\section*{Jacobian for an upper-triangular cell matrix}

\subsection*{Conventions and statement}

A periodic cell in $d$ dimensions is described by the real $d\times d$ matrix $h$ whose columns are the cell vectors, ordered so that the volume $V=\det h$ is positive. Its metric is $g=h^{T}h$ and its edge lengths are $\ell_i=\sqrt{g_{ii}}$. The matrix factorises as $h=QR$, where $Q$ is a rotation and $R$ is upper triangular with positive diagonal. In three dimensions
\begin{equation}\label{eq:R}
R=\begin{pmatrix} a_x & b_x & c_x\\ 0 & b_y & c_y\\ 0 & 0 & c_z \end{pmatrix},
\end{equation}
so that the first cell vector lies along $x$ and the second in the $xy$ plane. The volume elements, all taken as positive, are
\begin{equation}\label{eq:elements}
\mathrm{d}h=\prod_{i,j}\mathrm{d}h_{ij},\quad
\mathrm{d}R=\prod_{i\le j}\mathrm{d}R_{ij},\quad
\mathrm{d}g=\prod_{i\le j}\mathrm{d}g_{ij},\quad
\mathrm{d}Q=\prod_{i>j}\omega_{ij},
\end{equation}
where $\omega=Q^{T}\delta Q$ is the antisymmetric matrix that describes an infinitesimal change $\delta Q$ of the rotation.

The isothermal--isobaric ($NPT$) ensemble is defined by a probability element proportional to
\begin{equation}\label{eq:npt}
e^{-\beta G(h)}\,(\det h)^{1-d}\,\mathrm{d}h,\qquad G(h)=F(h)+P\det h .
\end{equation}
Here $\beta=1/k_BT$, $P$ is a hydrostatic pressure, and $F$ is the Helmholtz free energy of $N$ classical atoms in the cell $h$. No external field acts, so $G(Qh)=G(h)$. The allowed cells form a rotation-invariant domain on which \eqref{eq:npt} can be normalised.

\textbf{Jacobian.} In any dimension,
\begin{equation}\label{eq:jac}
\mathrm{d}h=\prod_{i=1}^{d}R_{ii}^{\,d-i}\;\mathrm{d}R\,\mathrm{d}Q .
\end{equation}

\textbf{Reduced measure.} In three dimensions, for a rotation-invariant function $f$ for which the integrals converge,
\begin{equation}\label{eq:reduced}
\int\frac{\mathrm{d}h}{(\det h)^{2}}\,f(h)=8\pi^{2}\int\frac{\mathrm{d}R}{b_y\,c_z^{2}}\,f(R).
\end{equation}

\textbf{Edge-length test.} If $G$ and the domain are unchanged by permutations of the three edges, the reduced measure gives $\langle\ell_1\rangle=\langle\ell_2\rangle=\langle\ell_3\rangle$. For a harmonic cubic cell of edge $L$ and elastic constants $C_{11}$, $C_{12}$, $C_{44}$, replacing the weight $1/(b_yc_z^2)$ by any power of $\det R$ gives instead, to first order in $T$,
\begin{equation}\label{eq:split}
\langle\ell_2\rangle-\langle\ell_1\rangle=\langle\ell_3\rangle-\langle\ell_2\rangle=\frac{k_BT}{L^{2}\,(C_{11}-C_{12})}.
\end{equation}

\subsection*{Problem 1. The factorisation}

Show that $h=QR$ exists and is unique for $\det h>0$. For $d=3$, express $R$ through the metric.

\textbf{Solution.} The columns $h_1,\dots,h_d$ are linearly independent, so Gram--Schmidt orthogonalisation applies. For $j=1,\dots,d$ in turn, define
\begin{equation}
R_{ij}=u_i\cdot h_j\quad(i<j),\qquad R_{jj}\,u_j=h_j-\sum_{i<j}R_{ij}\,u_i ,
\end{equation}
with $R_{jj}>0$ chosen to make $u_j$ a unit vector. The matrix $Q$ with columns $u_j$ is orthogonal, and $h=QR$. Since $\det h=\det Q\prod_iR_{ii}$ is positive, $\det Q=1$ and $V=\prod_iR_{ii}$.

If $QR=Q'R'$, then $M=Q'^{T}Q=R'R^{-1}$ is both orthogonal and upper triangular with positive diagonal. Its inverse is upper triangular and also equals the lower-triangular $M^{T}$. Hence $M$ is diagonal with positive entries of unit modulus, and $M$ is the identity.

The rotation drops out of the metric, $g=R^{T}R$. Solving this relation row by row gives
\begin{equation}\label{eq:chol}
\begin{aligned}
a_x&=\sqrt{g_{11}}, & b_x&=g_{12}/a_x, & c_x&=g_{13}/a_x,\\
b_y&=\sqrt{g_{22}-b_x^2}, & c_y&=(g_{23}-b_xc_x)/b_y, & c_z&=\sqrt{g_{33}-c_x^2-c_y^2}.
\end{aligned}
\end{equation}
The matrices \eqref{eq:R} therefore correspond one to one to the positive-definite metrics.

\subsection*{Problem 2. The Jacobian}

Prove \eqref{eq:jac}.

\textbf{Solution.} Vary $h=QR$ and multiply from the left by $Q^{T}$:
\begin{equation}
X=Q^{T}\delta h=\omega R+\delta R .
\end{equation}
This multiplication rotates each column of $\delta h$ and has unit Jacobian, so $\mathrm{d}h$ is the volume element of the $d^2$ entries of $X$. The independent variations are the $\omega_{ij}$ with $i>j$ and the $\delta R_{ij}$ with $i\le j$.

Below the diagonal $\delta R$ vanishes, and $R_{kj}=0$ for $k>j$. Thus
\begin{equation}
X_{ij}=R_{jj}\,\omega_{ij}+\sum_{k<j}\omega_{ik}R_{kj}\qquad(i>j).
\end{equation}
Each term of the sum contains an independent entry of $\omega$ from a column to the left of column $j$. On and above the diagonal,
\begin{equation}
X_{ij}=\delta R_{ij}+(\omega R)_{ij}\qquad(i\le j).
\end{equation}
List first the entries below the diagonal, column by column from the left, and then the remaining entries. In this order the linear map from $(\omega,\delta R)$ to $X$ is triangular. Its diagonal holds $R_{jj}$ once for each of the $d-j$ positions below the diagonal in column $j$, and $1$ for each $\delta R_{ij}$. Its determinant is $\prod_jR_{jj}^{\,d-j}$, which proves \eqref{eq:jac}. The factor is $a_x$ for $d=2$ and $a_x^2b_y$ for $d=3$.

\subsection*{Problem 3. Integrating out the rotations}

Show that the measure in \eqref{eq:npt} is uniform in the volume at fixed cell shape, and derive \eqref{eq:reduced} with its constant.

\textbf{Solution.} Write $h=V^{1/d}h_0$, where the shape $h_0$ has unit determinant. For a set $A$ of shapes, let $\sigma(A)$ be the integral of $\mathrm{d}h$ over the cells with shape in $A$ and $V\le1$. The cells with shape in $A$ and volume up to $V$ fill the same region scaled by $V^{1/d}$ in $d^2$ dimensions, and so have the measure $V^{d}\sigma(A)$. Differentiation with respect to $V$ gives $\mathrm{d}h\propto V^{d-1}\,\mathrm{d}V\,\mathrm{d}\sigma$. The factor $(\det h)^{1-d}$ cancels this power and leaves $\mathrm{d}V\,\mathrm{d}\sigma$.

Inserting \eqref{eq:jac} and $\det h=\prod_iR_{ii}$ gives
\begin{equation}
(\det h)^{1-d}\,\mathrm{d}h=\prod_{i=1}^{d}R_{ii}^{\,1-i}\;\mathrm{d}R\,\mathrm{d}Q .
\end{equation}
For $d=3$ the weight is $a_x^2b_y/(a_xb_yc_z)^2=1/(b_yc_z^2)$. A rotation-invariant function obeys $f(QR)=f(R)$, so the integral over $Q$ contributes the constant $\Omega=\int\mathrm{d}Q$.

To find $\Omega$, integrate $\exp(-\tfrac12\operatorname{tr}h^{T}h)$ over $\det h>0$ in both sets of variables. Reversing one column exchanges the two signs of $\det h$, so the result is half of the full nine-dimensional Gaussian integral. In the new variables $\operatorname{tr}h^{T}h=\sum_{i\le j}R_{ij}^2$. The three off-diagonal entries run over the real line and give $(2\pi)^{3/2}$. The diagonal entries run over the positive half-line with the factor $a_x^2b_y$ and give $\sqrt{\pi/2}$, $1$ and $\sqrt{\pi/2}$. Hence
\begin{equation}
\tfrac12(2\pi)^{9/2}=\Omega\,(2\pi)^{3/2}\,\frac{\pi}{2},\qquad \Omega=8\pi^2 ,
\end{equation}
which completes the proof of \eqref{eq:reduced}.

\subsection*{Problem 4. The acceptance rule for a cell move}

A Monte Carlo move changes the six entries of $R$ to $R'$ with a symmetric proposal density, at fixed scaled atomic coordinates $s_n=R^{-1}r_n$. Find an acceptance probability that preserves the ensemble \eqref{eq:npt}.

\textbf{Solution.} With the potential energy $U(s,R)$, the free energy obeys $e^{-\beta F}\propto V^{N}\int e^{-\beta U}\,\mathrm{d}s$, where each $s_n$ runs over the unit cube. By \eqref{eq:reduced}, the joint density with respect to $\mathrm{d}s\,\mathrm{d}R$ is
\begin{equation}
\rho(s,R)\propto\frac{V^{N}}{b_yc_z^2}\,e^{-\beta(U+PV)} .
\end{equation}
Reject proposals outside the allowed domain, and accept the others with the Metropolis probability
\begin{equation}
P_{\mathrm{acc}}=\min\left[1,\ \frac{b_yc_z^2}{b_y'c_z'^{\,2}}\left(\frac{V'}{V}\right)^{N}e^{-\beta[U'-U+P(V'-V)]}\right].
\end{equation}
The product $\rho P_{\mathrm{acc}}=\min(\rho,\rho')$ is symmetric in the two states, so detailed balance holds.

\subsection*{Problem 5. Equality of the mean edge lengths}

Express the reduced measure through the metric. Prove that the three edge lengths have equal means if $G$ and the domain are invariant under $g\to\Pi^{T}g\Pi$ for every permutation matrix $\Pi$.

\textbf{Solution.} For $i\le j$ the metric is $g_{ij}=\sum_{k\le i}R_{ki}R_{kj}$. Order the independent entries of both $g$ and $R$ row by row. Each $g_{ij}$ then depends on $R_{ij}$ and on earlier entries, so the Jacobian matrix is triangular. Its diagonal elements are $2R_{ii}$ for $j=i$ and $R_{ii}$ for $j>i$. In three dimensions they are $2a_x$, $a_x$, $a_x$, $2b_y$, $b_y$ and $2c_z$, whence
\begin{equation}\label{eq:dg}
\mathrm{d}g=8\,a_x^3\,b_y^2\,c_z\,\mathrm{d}R .
\end{equation}
Since $(\det g)^{3/2}=(a_xb_yc_z)^3$,
\begin{equation}\label{eq:metric}
\frac{\mathrm{d}R}{b_yc_z^2}=\frac{\mathrm{d}g}{8\,(\det g)^{3/2}} .
\end{equation}
A permutation of the edges permutes the six independent entries of $g$ and leaves $\det g$ unchanged. It therefore preserves \eqref{eq:metric}, and by assumption it preserves $G$ and the domain. The entries $g_{11}$, $g_{22}$ and $g_{33}$ thus have the same distribution, and so do their square roots $\ell_i$. This argument holds at any temperature and does not require $G$ to be harmonic.

\subsection*{Problem 6. Mean edge lengths under a trial weight}

Define the strain $\eta$ of a cubic cell by $g=L^2(1+2\eta)$, and set $V_0=L^3$. Take the harmonic model
\begin{equation}\label{eq:model}
G=G_0+V_0\Big[\tfrac12C_{11}\sum_i\eta_{ii}^2+C_{12}\sum_{i<j}\eta_{ii}\eta_{jj}+2C_{44}\sum_{i<j}\eta_{ij}^2\Big],
\end{equation}
with $C_{11}-C_{12}$, $C_{11}+2C_{12}$ and $C_{44}$ positive. Restrict it to $\operatorname{tr}\eta^2\le1/16$, where the eigenvalues of $g$ are at least $L^2/2$. For the probability element $e^{-\beta G}\,w\,\mathrm{d}R$ with $w=a_x^{p_1}b_y^{p_2}c_z^{p_3}$, find $\langle\ell_i\rangle$ to first order in $\theta=k_BT/V_0$ at fixed elastic constants, and prove \eqref{eq:split}.

\textbf{Solution.} The metric is linear in $\eta$, so \eqref{eq:dg} gives
\begin{equation}
w\,\mathrm{d}R\propto a_x^{q_1}b_y^{q_2}c_z^{q_3}\prod_{i\le j}\mathrm{d}\eta_{ij},\qquad (q_1,q_2,q_3)=(p_1-3,\ p_2-2,\ p_3-1).
\end{equation}
The factor $e^{-\beta G}$ is a Gaussian in $\eta$. By Laplace's method, the boundary of the domain changes its moments by terms that vanish faster than any power of $\theta$. The second moments of the Gaussian, marked by the index $0$, are
\begin{equation}\label{eq:cov}
\langle\eta_{ii}\eta_{jj}\rangle_0=\theta S_{ij},\qquad \langle\eta_{ij}^2\rangle_0=\frac{\theta}{4C_{44}}\quad(i\ne j).
\end{equation}
Here $S$ is the inverse of the $3\times3$ matrix with $C_{11}$ on the diagonal and $C_{12}$ elsewhere. Its diagonal and off-diagonal entries are
\begin{equation}
S_{11}=\frac{C_{11}+C_{12}}{(C_{11}-C_{12})(C_{11}+2C_{12})},\qquad
S_{12}=\frac{-C_{12}}{(C_{11}-C_{12})(C_{11}+2C_{12})},
\end{equation}
so that $S_{11}-S_{12}=1/(C_{11}-C_{12})$ and $S_{11}+2S_{12}=1/(C_{11}+2C_{12})$.

From \eqref{eq:chol}, $R_{ii}/L=1+\eta_{ii}+O(\eta^2)$. The weight and the edge lengths therefore expand as
\begin{equation}
\prod_j\Big(\frac{R_{jj}}{L}\Big)^{q_j}=1+\sum_jq_j\eta_{jj}+O(\eta^2),\qquad
\frac{\ell_i}{L}-1=\eta_{ii}-\tfrac12\eta_{ii}^2+O(\eta^3).
\end{equation}
Multiply the two series and average with the Gaussian. Odd powers of $\eta$ drop out, fourth powers are $O(\theta^2)$, and the normalisation is $1+O(\theta)$. The result is
\begin{equation}\label{eq:mean}
\langle\ell_i\rangle-L=L\theta\Big[(S_{11}-S_{12})\,q_i+S_{12}\sum_jq_j-\tfrac12S_{11}\Big]+O(\theta^2).
\end{equation}
The last two terms in the bracket are common to all edges. To first order,
\begin{equation}\label{eq:diff}
\langle\ell_i\rangle-\langle\ell_j\rangle=L\epsilon\,(q_i-q_j),\qquad \epsilon=\frac{k_BT}{V_0\,(C_{11}-C_{12})}.
\end{equation}
The weight $1/(b_yc_z^2)$ has $q=(-3,-3,-3)$ and gives equal means, in agreement with Problem 5. The weight $(\det R)^m$ has $q=(m-3,\,m-2,\,m-1)$, which rises in steps of $1$. Successive mean edges then differ by $L\epsilon$, which is \eqref{eq:split}.

Multiplying any trial weight by $(\det R)^m$ adds $m$ to every $q_i$ and shifts all three means by the same amount, $mL\theta/(C_{11}+2C_{12})$. Within this family of weights, equal mean edges thus fix $w$ up to a power of the volume.

\subsection*{Problem 7. Sample size and diagonal entries}

For the model \eqref{eq:model}, work to leading order in $\theta$. (a) Find the number $n$ of independent samples at which the mean of $D=\ell_3-\ell_1$ under the weight $(\det R)^m$ equals $z$ standard errors. (b) Determine whether the diagonal entries of $R$ can replace the edge lengths in the test.

\textbf{Solution.} (a) By \eqref{eq:diff}, $\langle D\rangle=2L\epsilon$. To leading order $D=L(\eta_{33}-\eta_{11})$, and \eqref{eq:cov} gives the variance
\begin{equation}\label{eq:var}
\sigma_D^2=2L^2\theta\,(S_{11}-S_{12})=2L^2\epsilon .
\end{equation}
The mean of $n$ independent samples has the standard error $\sigma_D/\sqrt n$. Setting $\langle D\rangle=z\sigma_D/\sqrt n$ yields
\begin{equation}\label{eq:n}
n=\frac{z^2}{2\epsilon}.
\end{equation}

(b) By \eqref{eq:chol}, the entries $b_x$, $c_x$ and $c_y$ equal $2L\eta_{12}$, $2L\eta_{13}$ and $2L\eta_{23}$ to first order in the strain. Through second order, therefore,
\begin{equation}
a_x=\ell_1,\qquad b_y=\ell_2-2L\eta_{12}^2,\qquad c_z=\ell_3-2L(\eta_{13}^2+\eta_{23}^2).
\end{equation}
Each shear term has the mean $L\theta/(2C_{44})$. Combining this with \eqref{eq:diff} gives, for $i=1,2$,
\begin{equation}\label{eq:diag}
\langle R_{i+1,i+1}\rangle-\langle R_{ii}\rangle=L\theta\left[\frac{q_{i+1}-q_i}{C_{11}-C_{12}}-\frac{1}{2C_{44}}\right].
\end{equation}
Under the weight $1/(b_yc_z^2)$ the first term vanishes and $\langle a_x\rangle>\langle b_y\rangle>\langle c_z\rangle$. Under $(\det R)^m$ the two terms cancel for an elastically isotropic solid, where $C_{11}-C_{12}=2C_{44}$. A test for equal mean diagonal entries would then reject the $NPT$ weight and accept the wrong one, so these entries cannot replace the edge lengths.

\subsection*{Problem 8. A cubic silicon cell}

Model a cubic cell of 64 silicon atoms at $T=300$~K and $P=0$ by \eqref{eq:model}, with an assumed edge $L=1.1$~nm. As coefficients at this temperature take the compiled values $C_{11}=165.64$~GPa, $C_{12}=63.94$~GPa and $C_{44}=79.51$~GPa (Oses 2018). Compare the mean edge lengths under the weights $1/(b_yc_z^2)$, $1$ and $(\det R)^{-2}$. Find the sample size for $z=3$, and evaluate \eqref{eq:diag}.

\textbf{Solution.} All values below are leading-order results of the model with the assumed edge. The volume is $V_0=1.33$~nm$^3$, so that $\theta=3.11$~MPa and $\epsilon=3.06 \times 10^{-5}$. The compliances are $S_{11}=0.00769$~GPa$^{-1}$ and $S_{12}=-0.00214$~GPa$^{-1}$. Equation \eqref{eq:mean} gives the following shifts, in pm.

\begin{center}
\begin{tabular}{lcccc}
\hline
Weight $w$ & $(q_1,q_2,q_3)$ & $\langle\ell_1\rangle-L$ & $\langle\ell_2\rangle-L$ & $\langle\ell_3\rangle-L$\\
\hline
$1/(b_yc_z^2)$ & $(-3,-3,-3)$ & $-0.0481$ & $-0.0481$ & $-0.0481$\\
$1$ & $(-3,-2,-1)$ & $-0.0701$ & $-0.0365$ & $-0.0028$\\
$(\det R)^{-2}$ & $(-5,-4,-3)$ & $-0.0935$ & $-0.0598$ & $-0.0262$\\
\hline
\end{tabular}
\end{center}

The first row has three equal edges. In the other two rows successive edges differ by $L\epsilon=0.0337$~pm, and $\langle D\rangle=0.0673$~pm. The last row results from keeping the factor $(\det h)^{-2}$ of \eqref{eq:npt} while omitting the Jacobian $a_x^2b_y$.

By \eqref{eq:var}, a single sample of $D$ has the standard deviation $\sigma_D=8.61$~pm, which is 128 times the splitting. By \eqref{eq:n}, the splitting reaches 3 standard errors at $n=1.47 \times 10^{5}$ independent samples. At fixed temperature, elastic constants and volume per atom, $\epsilon$ is proportional to $1/N$, so this sample size grows in proportion to the number of atoms.

The step \eqref{eq:diag} between successive mean diagonal entries is $-0.0215$~pm under $1/(b_yc_z^2)$ and $0.0121$~pm under either of the other weights. In this model the diagonal entries are thus closer to equality under the wrong weights. The edge lengths distinguish the cases correctly: $\langle\ell_3-\ell_1\rangle$ vanishes under the measure $\mathrm{d}R/(b_yc_z^2)$ and equals $0.0673$~pm when the Jacobian is omitted.

The step between mean diagonal entries passes through zero at elastic isotropy under the wrong weight $(\det R)^m$, while under $1/(b_yc_z^2)$ it stays negative. The figure plots these steps and those between mean edge lengths against the ratio $2C_{44}/(C_{11}-C_{12})$, which is 1.56 for silicon, with $C_{44}$ varied at $T=300$~K, $L=1.1$~nm and the silicon values of $C_{11}$ and $C_{12}$. The step between mean edge lengths does not depend on $C_{44}$: it is zero under the $NPT$ weight and $L\epsilon=0.0337$~pm under $(\det R)^m$.

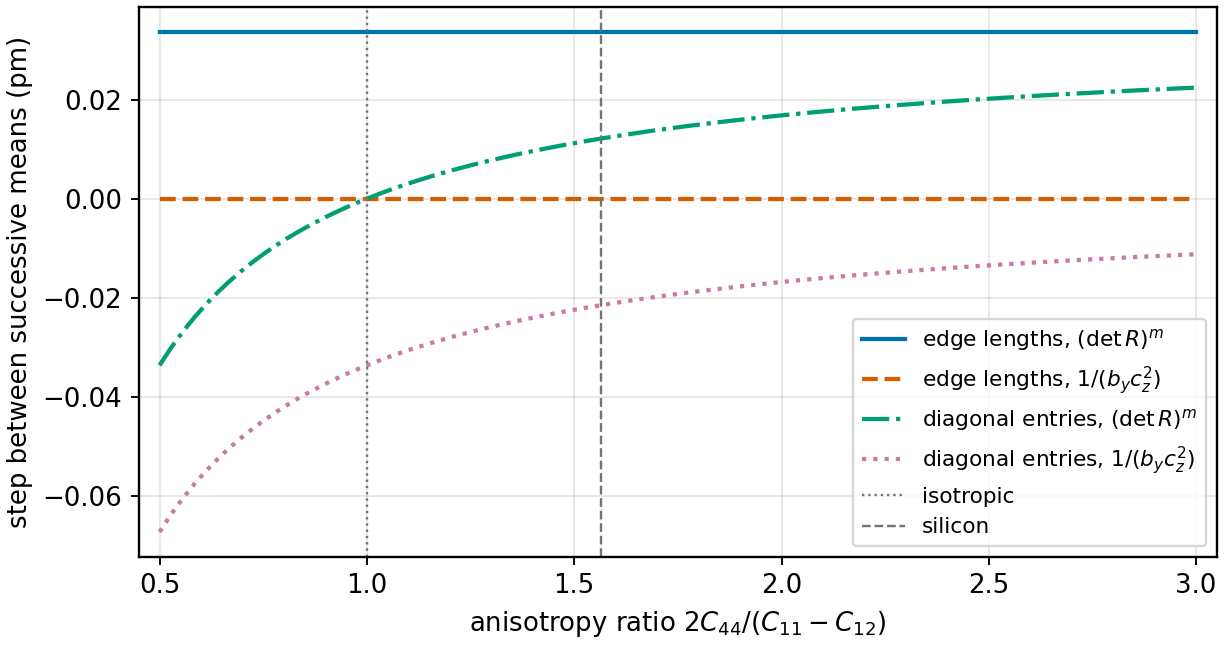

